Dark silicon: how the active fraction of a chip scales under a fixed power budget

Shrink every length of a chip by a factor S, raise its clock by S, and keep both its supply voltage and its area. Its full-chip switching power then grows as S². If the power budget stays fixed and the original chip used all of it, the fraction of the new chip that can run at full clock is 1/S². The remainder has to stay off and is called dark silicon. The derivation below obtains each factor separately, so that a change in any one premise can be followed through to the result.

1. Conventions and premises

S is the linear shrink factor, with S ≥ 1. A length ℓ in the reference chip becomes ℓ/S in the scaled chip. The subscript 0 marks the reference chip, for which S = 1.

The premises are:

(a) The die area A is the same for all S and is filled with circuitry of the same design style.
(b) All device and wire dimensions, including insulator thicknesses, shrink by S. The permittivities of corresponding points stay the same.
(c) The supply voltage V and the threshold voltage V_T stay fixed.
(d) Each circuit node swings fully between 0 and V. Its load is a capacitance C to grounded conductors, embedded in linear dielectrics.
(e) The power counted is switching power. Leakage and direct supply-to-ground current during switching are set to zero.
(f) The activity α, defined as the mean number of complete charge–discharge cycles per node and clock period, stays fixed in circuitry that is on.
(g) Circuitry that is off draws no power.
(h) The total power may not exceed a budget B, which does not depend on S.

Premise (h) follows, for example, from a thermal model in which a die of uniform temperature loses heat to the ambient through one fixed thermal resistance R_th. If the allowed temperature rise is ΔT, the steady heat flow is at most B = ΔT/R_th, and neither quantity on the right contains S.

2. Energy of one switching cycle

Let a node charge from 0 to V through a pull-up transistor. The charge delivered by the supply is

∫ i dt = CV.

The supply holds the constant voltage V while it delivers this charge, so it gives up the energy

E_supply = V ∫ i dt = CV².

The charged capacitance stores

E_stored = ∫ from 0 to V of C v dv = CV²/2.

Energy conservation assigns the difference, CV²/2, to heat in the charging path. When the node discharges to ground, the stored CV²/2 also becomes heat. One complete cycle therefore dissipates

E = CV²/2 + CV²/2 = CV².

The current waveform did not enter this argument. A resistor R serves as an explicit check: its charging current is i = (V/R) exp(−t/RC), and its heat is

∫ from 0 to ∞ of R i² dt = (V²/R)(RC/2) = CV²/2,

in agreement with the energy balance.

3. Power of the whole chip

With clock frequency f, a node completes αf cycles per second on average. Its mean power is αCV²f. For N equal nodes, all in circuitry that is on, the full-chip switching power is

P_full = α N C V² f.          (1)

If the nodes differ, αNC is replaced by the sum of α_i C_i over all nodes. When each kind of node is multiplied by the same factor and each capacitance is scaled by the same factor, this sum scales in the same way as αNC. The scaling argument therefore also covers a chip with unequal nodes.

Three quantities in equation (1) change with S: N, C and f. They are taken in turn.

4. Node count

Let a node and its share of the layout occupy an area a_0 in the reference chip. Both lateral dimensions shrink by S, so the area becomes

a = a_0/S².

The die area A is fixed and filled, which gives

N = A/a = S² A/a_0 = S² N_0.          (2)

5. Capacitance per node

The capacitance follows from electrostatics without the choice of a particular electrode shape. Let ψ_0(x) be the potential in the reference structure when the node is at V and the surrounding conductors are at 0. It satisfies

∇·(ε_0(x) ∇ψ_0(x)) = 0,

where ε_0(x) here denotes the permittivity at point x of the reference structure.

In the scaled structure, the point x corresponds to the reference point Sx. The permittivity is thus ε(x) = ε_0(Sx). Try the potential

ψ(x) = ψ_0(Sx).

It has the correct values on all conductors, because each scaled surface maps onto its reference surface. Each derivative with respect to x brings out one factor S, so

∇·(ε(x) ∇ψ(x)) = S² [∇·(ε_0 ∇ψ_0)] evaluated at Sx = 0.

The trial potential therefore solves the scaled problem, and the solution with given conductor potentials is unique.

The charge on the node is the surface integral of permittivity times outward normal field. The field is S times larger at corresponding points, while each surface element is S² times smaller. Hence

Q = S · (1/S²) · Q_0 = Q_0/S.

The voltage is the same in both structures, so C = Q/V gives

C = C_0/S.          (3)

A coaxial section of length ℓ, inner radius r_1 and outer radius r_2 shows the same result when end effects are excluded. Its capacitance is 2πεℓ/ln(r_2/r_1). Scaling leaves the ratio of the radii unchanged and divides ℓ by S, so the capacitance is divided by S.

6. Clock frequency

The scaling law uses

f = S f_0.          (4)

This relation can be taken as a premise about the clock. It also follows from a simple drive model. Suppose that carriers cross the channel at a fixed saturated velocity v_s, and that the transistor current is

I = (ε_ox/t_ox) W (V − V_T) v_s,

where W is the channel width, t_ox the gate insulator thickness and ε_ox its permittivity. The factor 1/t_ox rises by S and W falls by S. With V, V_T and v_s fixed, the current per transistor is unchanged.

Let the gate delay be the time this current needs to move the node charge:

τ = CV/I.

Since C falls by S while V and I are unchanged, τ = τ_0/S. If a clock period contains a fixed number of such delays, the period falls by S and the frequency rises by S. This is equation (4).

7. Full-chip power

Insert equations (2), (3) and (4) into equation (1):

P_full(S) = α (S² N_0)(C_0/S) V² (S f_0)
          = S² · (1/S) · S · α N_0 C_0 V² f_0
          = S² P_0,          (5)

where P_0 = α N_0 C_0 V² f_0 is the full-chip power of the reference chip.

The factor 1/S from the capacitance cancels the factor S from the frequency. The power per node, αCV²f, is therefore unchanged. The S² in equation (5) is the growth in the number of nodes on the fixed area. Division by A shows that the power density of running circuitry also grows as S².

8. Active fraction

Let φ be the fraction of the chip that is on at the full clock f, with 0 ≤ φ ≤ 1. Each part of the chip is taken to have the same mix of nodes, so a fraction φ of the area contains φN nodes and draws φP_full. The budget requires

φ S² P_0 ≤ B.

The largest permitted fraction is therefore

φ_max(S) = min[1, B/(S² P_0)].          (6)

If the reference chip uses its whole budget at full operation, P_0 = B and equation (6) becomes

φ_max(S) = 1/S².          (7)

This is the dark-silicon scaling law. The dark fraction is 1 − 1/S².

If the reference chip has power to spare, P_0 < B, the whole chip can remain on until S reaches √(B/P_0). Beyond that point the second entry in equation (6) applies. For two shrink factors S_a and S_b in this range,

φ_max(S_b)/φ_max(S_a) = (S_a/S_b)².

The inverse-square dependence thus holds between any two budget-limited chips of the family, whatever the value of P_0.

Equation (6) is plotted against S on logarithmic axes for P_0 = B, B/2 and B/4, with the budget B held fixed. The two chips with power to spare stay fully on until S reaches √(B/P_0). In the budget-limited range all three curves are parallel straight lines, which differ in height but share the inverse-square slope.

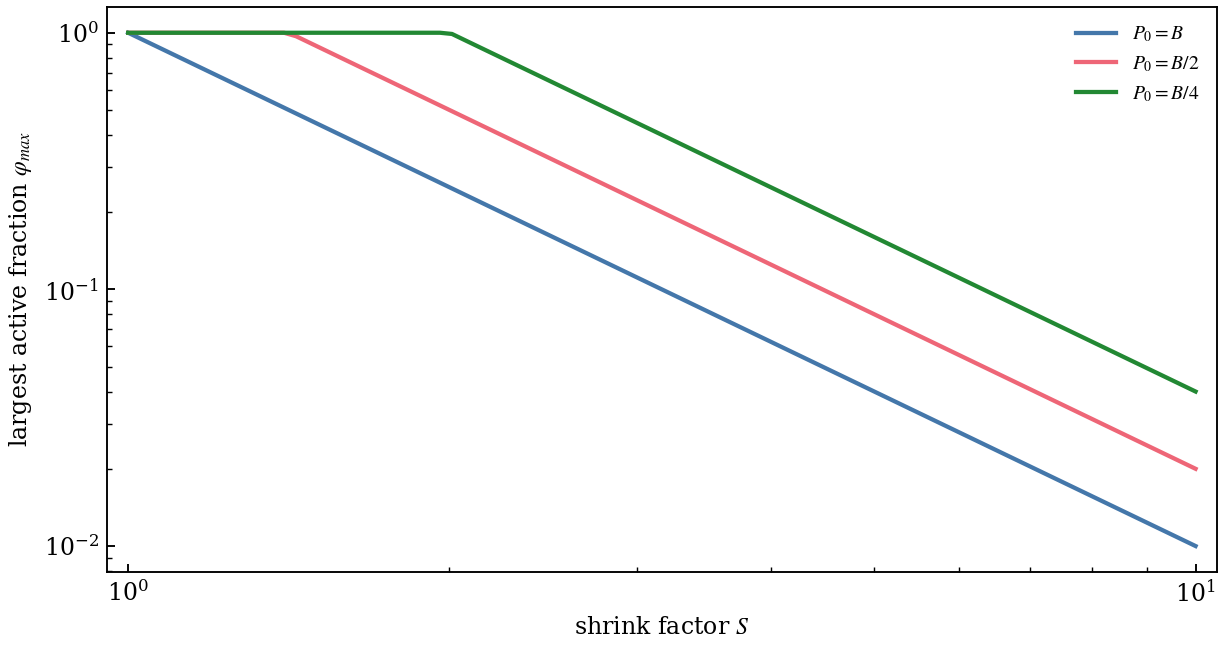

9. The part played by voltage

To isolate the effect of fixed voltage, let V = V_0/S^u and f = S^w f_0, while N and C scale as before. Equation (1) gives

P_full/P_0 = S² · S⁻¹ · S^(−2u) · S^w = S^(1 + w − 2u).          (8)

Fixed voltage and a clock that rises by S correspond to u = 0 and w = 1. The exponent is then 2, as in equation (5).

Dennard scaling lowers the voltage along with the dimensions, so u = 1 and w = 1. The exponent is then 0, and full-chip power at fixed area stays constant. A reference chip that fits its budget has scaled successors that fit it too. The S² of the fixed-voltage case is the factor that the fall in V² supplies under Dennard scaling.

10. Dark or slow: what the budget buys

Switching off part of the chip is one way to meet the budget. Another is to lower the clock. Let the active circuitry run at a fraction x of the full clock, with 0 ≤ x ≤ 1 and the voltage still fixed. Its power is φ x S² P_0. For P_0 = B the constraint becomes

φ x ≤ 1/S².          (9)

With x = 1, equation (9) returns the dark-silicon law. With φ = 1, the whole chip is on and x = 1/S². Its clock is then

x S f_0 = f_0/S,

which is below the reference clock for S > 1.

Both choices give the same total number of switching cycles per second. Each cycle costs CV² = C_0V²/S, so a fully used budget pays for

B/(C_0V²/S) = S B/(C_0V²)          (10)

cycles per second. This rate grows as S. A shrink therefore does increase the switching work available within the budget, even though the active fraction falls. The full chip at full clock could perform S³ times the reference rate, since N f grows as S³. The budget admits a share 1/S² of that rate, which leaves the factor S.

11. Where the active circuitry sits

A limit on total power does not by itself fix the peak temperature. A simple spreading model shows the difference. Let heat enter the flat surface of a half-space of thermal conductivity k, with the rest of the surface insulated and temperature rises measured from the value far away.

A point source of power p sends its heat through hemispheres of area 2πr². Fourier's law gives p = −k · 2πr² · dθ/dr, and integration from r to infinity yields the temperature rise

θ(r) = p/(2πkr).

Now gather the active circuitry in one disc of radius a with uniform heat flux q. The rings of the disc contribute to the rise at its centre as follows:

θ_c = ∫ from 0 to a of q · 2πr dr/(2πkr) = qa/k.          (11)

For P_0 = B, the power density in the disc is q = S²B/A, and its area πa² = φA gives a = √(φA/π). Therefore

θ_c = (S²B/(kA)) √(φA/π).          (12)

With φ = 1/S², the square root falls by S and θ_c rises by S. The total power is at the budget, yet the centre of the gathered disc becomes hotter with each shrink.

If the centre rise is to stay at its reference value instead, equation (12) requires S²√φ = 1, and hence

φ = 1/S⁴.

The total power is then φS²B = B/S², below the budget for S > 1. The law φ = 1/S² is thus the consequence of a limit on total power. A limit on the centre temperature of one gathered disc gives the stricter fourth-power law within this spreading model.

12. Numerical illustration: a phone chip with a budget of 3 W

Consider a model phone chip with the following assumed reference values: supply voltage 0.8 V, node capacitance 10⁻¹⁵ F, clock 1 GHz and activity 0.1. Let its full operation draw the entire budget of 3 W. One switching cycle costs C_0V² = 6.40 × 10⁻¹⁶ J, and equation (1) then fixes the number of nodes:

N_0 = B/(αC_0V²f_0) = 4.69 × 10⁷.

Each generation is assumed to shrink all lengths by a factor of 1.4. After n generations S is this factor raised to the power n. Equations (4), (5) and (7) give:

n = 0: S = 1; full-chip power 3 W; active fraction 1; full clock 1 GHz.
n = 1: S = 1.40; full-chip power 5.88 W; active fraction 0.510; full clock 1.40 GHz.
n = 2: S = 1.96; full-chip power 11.5 W; active fraction 0.260; full clock 1.96 GHz.
n = 3: S = 2.74; full-chip power 22.6 W; active fraction 0.133; full clock 2.74 GHz.

After three generations the dark fraction is 0.867. If the whole chip were kept on instead, its clock would have to be f_0/S = 0.364 GHz.

Suppose finally that the third-generation chip is divided into an assumed 64 equal blocks, each either fully on or off. One block at full clock draws 0.353 W. The budget admits the largest whole number of blocks not exceeding φ_max times the block count, which is 8. Together they draw 2.82 W. One more block would raise the power to 3.18 W and exceed the budget of 3 W.